# How to choose a grid spacing from an error map

An electron can tunnel through a barrier higher than its own energy. A computer can estimate the probability, $T$, by solving the Schrödinger equation at evenly spaced points. Wide spacing $a$ saves work but changes the answer to $T_{lat}$. The map shows by how much, for a model rectangular barrier of height $V$ and length $L$ and an electron of effective mass $m$.

Our task is to find the coarsest grid that keeps this error within 10 % for every energy from 0.1 to 0.4 eV.

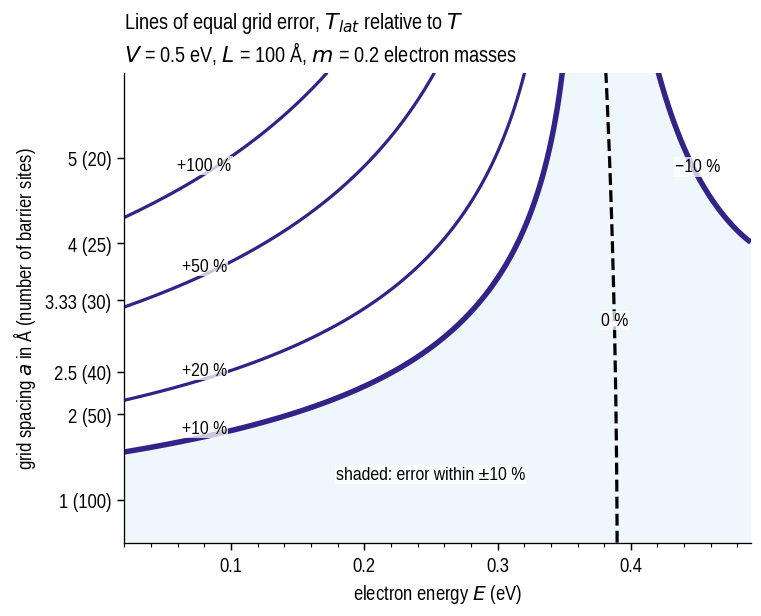

**1. Read a line as a contour.** Every point on one line has the same error. A plus sign means that the grid lets too many electrons through.

**2. Draw your choice as a horizontal line.** One grid has one spacing, but it must serve all your energies. Its line has to stay in the shaded region from 0.1 to 0.4 eV.

**3. Find the tightest place.** Follow the thick +10 % curve. Over our range its lowest point is at the left end, where $a\approx1.8$ Å. The lowest energy therefore sets the spacing.

**4. Turn the reading into a usable setting.** The barrier needs a whole number of sites: $100/1.8\approx55.6$, so round up to **56 sites**.

**5. Test the dashed line before trusting it.** Move along the 5 Å level to the dashed line. A trial calculation there would show no error at all. Now follow the same level left to 0.1 eV and read the label of the contour you meet.

The agreement at the dashed line comes from two errors cancelling. Inside the barrier, the grid wave dies away too slowly, which raises $T_{lat}$. At these energies, the grid's treatment of the barrier's edges lowers it. The first error builds up with barrier length while the second does not, so a different length needs a new map.

**Your turn:** if your energies start at 0.2 eV instead, is the 40-site grid good enough, or do you need more sites?